# Debye shielding: the first correction to linear response

## Premises

A test charge $q$ rests in an unbounded plasma of electrons and singly charged positive ions. Both follow Boltzmann distributions, at temperatures $T_e$ and $T_i$, and have density $n$ far away, where $\phi=0$. The charge sits on a sphere of radius $a$ that absorbs no particles. Units are SI, and $e>0$. For $r>a$, Poisson's equation reads

$$\nabla^2\phi=\frac{ne}{\varepsilon_0}\left(e^{e\phi/kT_e}-e^{-e\phi/kT_i}\right).$$

Define

$$\frac1{L^2}=\frac{ne^2}{\varepsilon_0kT_e}+\frac{ne^2}{\varepsilon_0kT_i},\qquad \beta=\frac{qe}{4\pi\varepsilon_0kT_iL},$$

and $\psi=e\phi/kT_i$, $\tau=T_i/T_e$, $x=r/L$, $s=a/L$. With primes for $d/dx$,

$$\frac{(x\psi)''}{x}=\frac{e^{\tau\psi}-e^{-\psi}}{1+\tau}=\psi-\frac{1-\tau}{2}\psi^2+\frac{1-\tau+\tau^2}{6}\psi^3+\dots$$

Gauss's law at the sphere requires $\psi'(s)=-\beta/s^2$.

## Where the assumption enters

The assumption $|e\phi|\ll kT_e,\,kT_i$ lets us keep just the linear term on the right. The decaying solution is

$$\psi_1=A\frac{e^{-x}}{x},\qquad A=\frac{\beta e^{s}}{1+s}.$$

For $s\ll1$, $A$ reduces to $\beta$, which gives the Debye potential

$$\phi=\frac{q\,e^{-r/L}}{4\pi\varepsilon_0r}.$$

Since $|\psi_1|$ is largest at the surface, the assumption for $T_i\le T_e$ amounts to

$$|\psi_1(s)|=\frac{|\beta|}{s(1+s)}\ll1.$$

## The first correction

Keep the quadratic term and write $\psi=\psi_1+u/x$, with $u$ of order $q^2$. Collecting that order gives

$$u''-u=-\frac{1-\tau}{2}A^2\frac{e^{-2x}}{x}.$$

Because $\psi_1$ already satisfies Gauss's law, $u/x$ has zero slope at the surface: $s\,u'(s)=u(s)$.

With the exponential integral $E_1(x)=\int_x^\infty e^{-t}\,dt/t$, variation of parameters gives the decaying solution

$$u=\frac{1-\tau}{4}A^2\left\{e^{-x}\left[G-E_1(x)\right]+e^{x}E_1(3x)\right\}.$$

The surface condition fixes the constant:

$$G=E_1(s)-\frac{1-s}{1+s}\,e^{2s}E_1(3s).$$

At large $x$ the terms containing $E_1(x)$ and $E_1(3x)$ fall as $e^{-2x}/x$, leaving the term in $Ge^{-x}$. The far potential is therefore the linear solution for the same sphere, multiplied by $1+\delta$:

$$\boxed{\;\psi\to(1+\delta)\,\psi_1,\qquad \delta=\frac{1-\tau}{4}\,A\,G\;}$$

At this order the amplitude changes and the decay length remains $L$. As $s\to0$, $G\to\ln3$, so for $T_i\le T_e$, in the range $|\beta|\ll s\ll1$, the radius drops out:

$$\delta\approx\delta_0=\frac{\ln3}{4}\left(1-\frac{T_i}{T_e}\right)\beta.$$

Since $e^xE_1(x)$ is positive and decreasing, $e^{2s}E_1(3s)<E_1(s)$, and hence $G>0$. For $T_i<T_e$, $\delta$ thus has the sign of $q$: a positive charge is shielded less than linear theory predicts, and a negative charge more. At equal temperatures the quadratic terms of the two species cancel, and $\delta=0$.

## Size in an argon capacitive etcher

Take $n$ = 10¹⁶ m$^{-3}$, $kT_e$ = 3 eV and $kT_i$ = 0.03 eV. The model test charge is $q=+e$, on a sphere of assumed radius 500 nm.

| Quantity | Value |
|---|---|
| Shielding length $L$ | 12.8 µm |
| Temperature ratio $\tau$ | 0.0100 |
| Scaled charge $\beta$ | 0.00375 |
| Scaled radius $s$ | 0.0390 |
| Surface potential $\psi_1(s)$ | 0.0924 |
| Constant $G$ | 1.02 |
| Correction $\delta$ | 0.0950 % |
| Small-radius form $\delta_0$ | 0.102 % |

At the surface, evaluated with $\psi_1$, the quadratic term of the charge density is 4.6 % of the linear term in magnitude, and the cubic term is 3.1 % of the quadratic one. Both ratios are proportional to $\psi_1$ and fall with distance.

The correction $\delta$ stays near the small-radius form $\delta_0$ only while $a\ll L$, and falls well below it as the radius approaches the shielding length. Both are plotted against $a$ for $q=+e$ at the density and temperatures above; toward small radii the expansion is limited by the condition $a\gg\beta L$ = 48 nm. For the assumed sphere of radius 500 nm, $\delta$ lies 7 % below $\delta_0$.

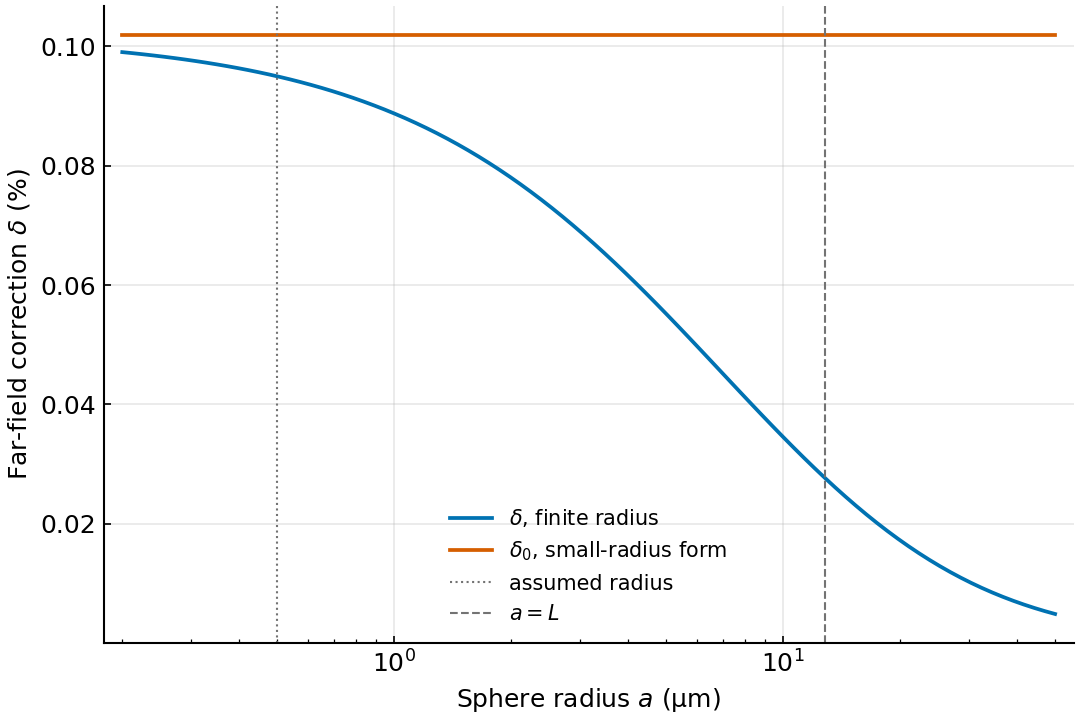

In this model the first correction raises the far potential of a charge $+e$ by 0.095 % and lowers the magnitude for $-e$ by the same fraction. Both $\delta$ and $\psi_1(s)$ are proportional to $q$, so for this sphere the premise of the expansion requires $|q|/e\ll$ 11.